\section*{Cutoff frequency and square-law responsivity of a Schottky detector}

A Schottky diode turns absorbed high-frequency power into a change of its mean current. The circuit consists of a series resistance $R_s$ followed by the junction, which is a junction resistance $R_j$ in parallel with a junction capacitance $C_j$. For a weak signal of angular frequency $\omega=2\pi f$ the current responsivity is
\begin{equation}
\mathcal R=\frac{q}{2nkT}\,\eta ,\qquad
\eta=\frac{1}{1+\dfrac{R_s}{R_j}+\omega^2C_j^2R_sR_j}.
\label{eq:result}
\end{equation}
The factor $\eta$ is the fraction of the absorbed power that reaches $R_j$. At 300~K and ideality factor $n=1$ the prefactor is 19.3~A/W.

The cutoff frequency $f_c$ and the frequency $f_h$ at which $\mathcal R$ has fallen to half its low-frequency value are
\begin{equation}
f_c=\frac{1}{2\pi R_sC_j},\qquad
f_h=f_c\sqrt{\frac{R_s}{R_j}\left(1+\frac{R_s}{R_j}\right)} .
\label{eq:corner}
\end{equation}
As $R_s/R_j\to0$, the ratio of $f_h$ to $f_c\sqrt{R_s/R_j}$ tends to 1. If $R_s$ is the spreading resistance $\rho/4r$ of a disc contact of radius $r$ on a semiconductor of resistivity $\rho$, then $f_c\propto 1/r$ at fixed capacitance per area.

\subsection*{Conventions}

\begin{itemize}
\item $q>0$ is the elementary charge, $k$ is Boltzmann's constant and $T$ is the temperature.
\item Amplitudes are peak values, phasors carry $e^{+i\omega t}$, and $\langle\cdot\rangle$ is the mean over one period.
\item $V$ is the voltage across the junction alone, positive in forward direction. Its mean value is the bias $V_b$.
\item $\Delta I$ is the change of the mean current caused by the signal while $V_b$ is held fixed.
\item $P$ is the power absorbed by $R_s$ and the junction together from the alternating components, and $\mathcal R=\Delta I/P$. Power reflected before it enters the diode is not part of $P$.
\end{itemize}

The conduction current follows
\begin{equation}
I(V)=I_s\left(e^{aV}-1\right),\qquad a=\frac{q}{nkT}.
\label{eq:diode}
\end{equation}
With $I_b=I(V_b)$ and $I_\Sigma=I_b+I_s$, the slope at the bias point gives
\begin{equation}
\frac{1}{R_j}=I'(V_b)=aI_\Sigma .
\label{eq:rj}
\end{equation}

\section*{Route 1: series expansion and impedances}

\subsection*{Rectification in the junction}

Let the junction voltage be $V_b+v\cos\omega t$. To second order in $v$ the conduction current is
\begin{equation}
I=I_b+I'v\cos\omega t+\tfrac12 I''v^2\cos^2\omega t ,
\end{equation}
with both derivatives taken at $V_b$. Since $\langle\cos\omega t\rangle=0$ and $\langle\cos^2\omega t\rangle=\tfrac12$, the mean current rises by
\begin{equation}
\Delta I=\tfrac14 I''v^2 .
\end{equation}
The power absorbed in $R_j$ is, to the same order,
\begin{equation}
P_j=\tfrac12 I'v^2 .
\end{equation}
Both quantities are proportional to $v^2$, so the output is proportional to the power. This is the square law. Their ratio does not contain the amplitude:
\begin{equation}
\frac{\Delta I}{P_j}=\frac{I''}{2I'} .
\label{eq:curv}
\end{equation}
For the exponential law (\ref{eq:diode}), $I'=aI_\Sigma$ and $I''=a^2I_\Sigma$. Hence
\begin{equation}
\frac{\Delta I}{P_j}=\frac a2=\frac{q}{2nkT}.
\end{equation}

\subsection*{Division of the absorbed power}

The junction impedance is
\begin{equation}
Z_j=\frac{R_j}{1+i\omega C_jR_j},\qquad
\operatorname{Re}Z_j=\frac{R_j}{1+\omega^2C_j^2R_j^2}.
\end{equation}
The same alternating current, of amplitude $i_1$, passes through $R_s$ and $Z_j$. The capacitance absorbs no mean power, so $R_j$ receives $P_j=\tfrac12|i_1|^2\operatorname{Re}Z_j$, while the whole diode absorbs $P=\tfrac12|i_1|^2(R_s+\operatorname{Re}Z_j)$. The fraction is
\begin{equation}
\eta=\frac{P_j}{P}=\frac{1}{1+R_s/\operatorname{Re}Z_j}
=\frac{1}{1+\dfrac{R_s}{R_j}\left(1+\omega^2C_j^2R_j^2\right)} .
\end{equation}
Multiplying out the bracket gives the $\eta$ of (\ref{eq:result}), and $\mathcal R=(\Delta I/P_j)(P_j/P)$ gives the responsivity.

\subsection*{Roll-off}

At low frequency $\eta=1/(1+R_s/R_j)$. The value halves when the denominator doubles, which requires
\begin{equation}
\omega^2C_j^2R_sR_j=1+\frac{R_s}{R_j}.
\label{eq:half}
\end{equation}
Since $\omega C_jR_s=f/f_c$, the left side equals $(f/f_c)^2R_j/R_s$. Solving for $f$ gives $f_h$ in (\ref{eq:corner}).

\subsection*{Contact radius}

Take the contact as an equipotential disc at voltage $U$ on a uniform half-space whose far boundary is at zero voltage. Weber's solution of Laplace's equation gives the current density that leaves the disc at distance $s$ from its centre,
\begin{equation}
j(s)=\frac{2U}{\pi\rho\sqrt{r^2-s^2}} .
\end{equation}
The total current is
\begin{equation}
\int_0^r 2\pi s\,j(s)\,ds=\frac{4rU}{\rho},
\end{equation}
so $R_s=\rho/4r$. With capacitance $c$ per area, $C_j=\pi r^2c$, and
\begin{equation}
f_c=\frac{1}{2\pi}\,\frac{4r}{\rho}\,\frac{1}{\pi r^2c}=\frac{2}{\pi^2\rho c\,r}.
\label{eq:radius}
\end{equation}

\section*{Route 2: cycle averages and energy balance}

\subsection*{Averages at finite amplitude}

This route uses neither a series expansion of $I(V)$ nor an impedance. Let the junction voltage be $V_b+v\cos\theta$ with $\theta=\omega t$ and any amplitude $v$, and set $x=av$. The conduction current is $I_\Sigma e^{x\cos\theta}-I_s$. Its averages follow from the modified Bessel functions
\begin{equation}
\mathcal I_0(x)=\left\langle e^{x\cos\theta}\right\rangle,\qquad
\mathcal I_1(x)=\left\langle\cos\theta\,e^{x\cos\theta}\right\rangle .
\end{equation}
The mean current changes by
\begin{equation}
\Delta I=I_\Sigma\left[\mathcal I_0(x)-1\right].
\label{eq:di2}
\end{equation}

\subsection*{Energy balance}

The total current is the conduction current plus the displacement current $-\omega C_jv\sin\theta$. Three terms make up the absorbed power.

\begin{enumerate}
\item The junction absorbs $\langle v\cos\theta\,I\rangle=I_\Sigma v\,\mathcal I_1(x)$. The displacement current adds nothing because $\langle\cos\theta\sin\theta\rangle=0$.
\item The alternating part of the conduction current heats $R_s$. Its mean square is $I_\Sigma^2[\mathcal I_0(2x)-\mathcal I_0(x)^2]$.
\item The displacement current heats $R_s$. Its mean square is $\tfrac12\omega^2C_j^2v^2$.
\end{enumerate}

There is no cross term between items 2 and 3, because $\sin\theta\,e^{x\cos\theta}$ is odd in $\theta$ and averages to zero. Therefore
\begin{equation}
\mathcal R(v)=\frac{I_\Sigma\left[\mathcal I_0(x)-1\right]}
{I_\Sigma v\,\mathcal I_1(x)+R_sI_\Sigma^2\left[\mathcal I_0(2x)-\mathcal I_0(x)^2\right]+\tfrac12R_s\omega^2C_j^2v^2}.
\label{eq:finite}
\end{equation}

\subsection*{Weak-signal limit}

For small $x$, $\mathcal I_0(x)=1+x^2/4+\dots$ and $\mathcal I_1(x)=x/2+\dots$, so $\mathcal I_0(2x)-\mathcal I_0(x)^2=x^2/2+\dots$. With $x=av$ and $aI_\Sigma=1/R_j$, the numerator becomes $av^2/4R_j$ and the denominator becomes
\begin{equation}
P=\frac{v^2}{2R_j}+\frac{R_sv^2}{2R_j^2}+\frac{R_s\omega^2C_j^2v^2}{2}
=\frac{v^2}{2R_j}\left(1+\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j\right).
\label{eq:balance}
\end{equation}
The quotient is (\ref{eq:result}) again.

The roll-off can be read from the balance. At fixed $v$ the rectified current does not depend on frequency, and of the three losses in (\ref{eq:balance}) the third alone grows with it. The responsivity has halved when the third loss equals the sum of the first two. This is condition (\ref{eq:half}), hence the same $f_h$.

Formula (\ref{eq:finite}) also shows how the square law ends. For $R_s=0$ it reduces to
\begin{equation}
\mathcal R(v)=a\,\frac{\mathcal I_0(x)-1}{x\,\mathcal I_1(x)}
=\frac a2\left(1-\frac{x^2}{16}+\dots\right).
\end{equation}
At an assumed junction amplitude of 10~mV, with 300~K and $n=1$, the Bessel quotient lies 0.93\% below its weak-signal value.

\subsection*{Contact radius from confocal shells}

The equipotentials below a disc contact are halves of oblate spheroids with vertical semi-axis $\xi$ and horizontal semi-axis $\sqrt{r^2+\xi^2}$. For a potential $\phi(\xi)$, Laplace's equation in these coordinates reads
\begin{equation}
\frac{d}{d\xi}\left[(r^2+\xi^2)\frac{d\phi}{d\xi}\right]=0 .
\end{equation}
Far away the shells become hemispheres of area $2\pi\xi^2$, so a total current $i$ requires $d\phi/d\xi\to-\rho i/2\pi\xi^2$. This fixes the constant in the bracket as $-\rho i/2\pi$. The resistance from the disc, $\xi=0$, to infinity is
\begin{equation}
R_s=\frac{\rho}{2\pi}\int_0^\infty\frac{d\xi}{r^2+\xi^2}=\frac{\rho}{4r}.
\end{equation}
Since $C_j\propto r^2$ at fixed capacitance per area, $R_sC_j\propto r$ and $f_c\propto1/r$.

\section*{A model detector at 280 GHz}

\subsection*{Parameters}

Consider a disc contact on n-type silicon in a CMOS chip at 300~K, driven at 280~GHz. The relative permittivity is 11.7 (compiled value, Ioffe Institute, 300~K). All other device parameters are assumed:

\begin{itemize}
\item contact radius $r=$ 150~nm;
\item density of ionised donors $N=$ 2 × 10¹⁷~cm$^{-3}$, equal to the electron density outside the depletion layer;
\item electron mobility $\mu=$ 500~cm$^2$/(V\,s);
\item collection velocity at the barrier $v_R=$ 2 × 10⁶~cm/s;
\item band bending at the operating point $\psi=$ 0.1~V;
\item ideality factor $n=$ 1.
\end{itemize}

The model takes $R_s$ as the spreading resistance alone, a fully depleted layer of width $w$, and thermionic emission over the barrier. With $\varepsilon$ the permittivity of silicon,
\begin{equation}
\rho=\frac{1}{qN\mu},\quad
w=\sqrt{\frac{2\varepsilon\psi}{qN}},\quad
C_j=\frac{\pi r^2\varepsilon}{w},\quad
I_\Sigma=\pi r^2qNv_R\,e^{-q\psi/kT}.
\end{equation}
A forward voltage $V$ lowers $\psi$ by $V$, so the last formula has the form of (\ref{eq:diode}) with $n=1$. Inserting $\rho$ and $c=\varepsilon/w$ into (\ref{eq:radius}) gives
\begin{equation}
f_c=\frac{2\mu}{\pi^2r}\sqrt{\frac{2qN\psi}{\varepsilon}} .
\end{equation}

\subsection*{Results of the model}

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
depletion width $w$ & 25.4 nm \\
series resistance $R_s$ & 1.04 k$\Omega$ \\
junction capacitance $C_j$ & 0.288 fF \\
current $I_\Sigma$ & 947 nA \\
junction resistance $R_j$ & 27.3 k$\Omega$ \\
cutoff frequency $f_c$ & 531 GHz \\
half-response frequency $f_h$ & 106 GHz \\
power fraction $\eta$ at the drive frequency & 0.120 \\
responsivity $\mathcal R$ at the drive frequency & 2.32 A/W \\
\end{tabular}
\end{center}

The drive frequency lies below $f_c$ but above $f_h$. The responsivity is therefore less than half its low-frequency value although the cutoff frequency has not been reached.

How much of the responsivity is left when the signal frequency reaches $f_c$? The plot shows $\mathcal R$ from (\ref{eq:result}) against frequency, with the contact radius held at 150 nm, the band bending at 0.1 V and the temperature at 300 K. The curve crosses half its low-frequency value at $f_h$ and has dropped to 0.71 A/W at $f_c$.

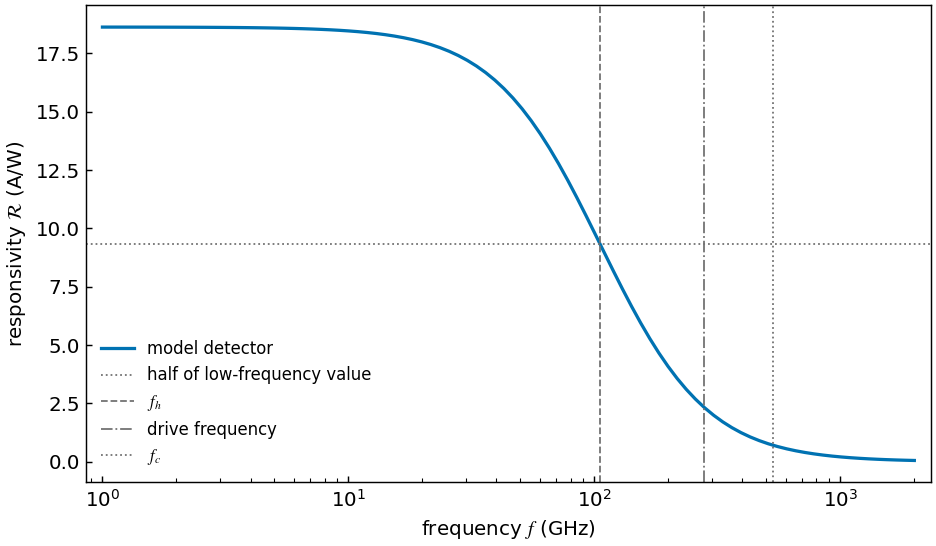

\subsection*{What bias and radius can change}

For given $R_s$, $C_j$ and $\omega$, the sum $R_s/R_j+\omega^2C_j^2R_sR_j$ has a fixed product of its two terms. It is smallest when they are equal, that is at $R_j=1/\omega C_j$. Hence
\begin{equation}
\eta\le\frac{1}{1+2f/f_c}.
\end{equation}
The cutoff frequency thus sets the largest power fraction that a choice of $R_j$ can give. For the model's $R_s$ and $C_j$ this bound is 0.487 at the drive frequency, reached at $R_j=$ 1.97~k$\Omega$.

At fixed band bending, $R_s\propto1/r$, $C_j\propto r^2$ and $R_j\propto1/r^2$. Both $R_s/R_j$ and $\omega^2C_j^2R_sR_j$ are then proportional to $r$. The product $f_c\sqrt{R_s/R_j}$ scales as $1/\sqrt r$, more slowly than $f_c$ itself. Halving the model's radius to 75.0~nm raises the responsivity at the drive frequency to 4.15~A/W.

\subsection*{Reading the current at the terminals}

The definition of $\mathcal R$ holds the mean junction voltage fixed. If the mean terminal voltage is held instead, the extra current $\delta I$ shifts the junction voltage by $-R_s\,\delta I$. To second order in $v$, $\delta I=\Delta I-R_s\,\delta I/R_j$, so
\begin{equation}
\delta I=\frac{\Delta I}{1+R_s/R_j}.
\end{equation}
The model's responsivity in this terminal short-circuit mode is 2.24~A/W. If the mean current is held, the mean terminal voltage falls by $R_j\Delta I$, which is 63.4~kV per watt absorbed.

\section*{What each route assumes}

Both routes assume a linear, frequency-independent $R_s$, a conduction current that follows the junction voltage without delay, and a periodic signal whose mean junction voltage is held at $V_b$. The radius law further assumes a uniform half-space, an equipotential disc and a fixed capacitance per area.

\textbf{Route 1} assumes a weak signal from the start. It keeps the terms of order $v^2$ in current and power, so the power in the harmonics, which is of order $v^4$, drops out. It needs a smooth characteristic with $I'>0$ at the bias point. The exponential law enters after (\ref{eq:curv}), so another characteristic requires a new value of $I''/2I'$ and $R_j=1/I'$, while the form of $\eta$ stays the same.

\textbf{Route 2} assumes the exponential law from the start, a constant $C_j$ over the whole voltage swing, and a sinusoidal junction voltage. The source must then supply the harmonic currents that the exponential law demands, and their heating of $R_s$ is counted in (\ref{eq:finite}). The amplitude may be finite until the last step, where $v\to0$ gives the square law.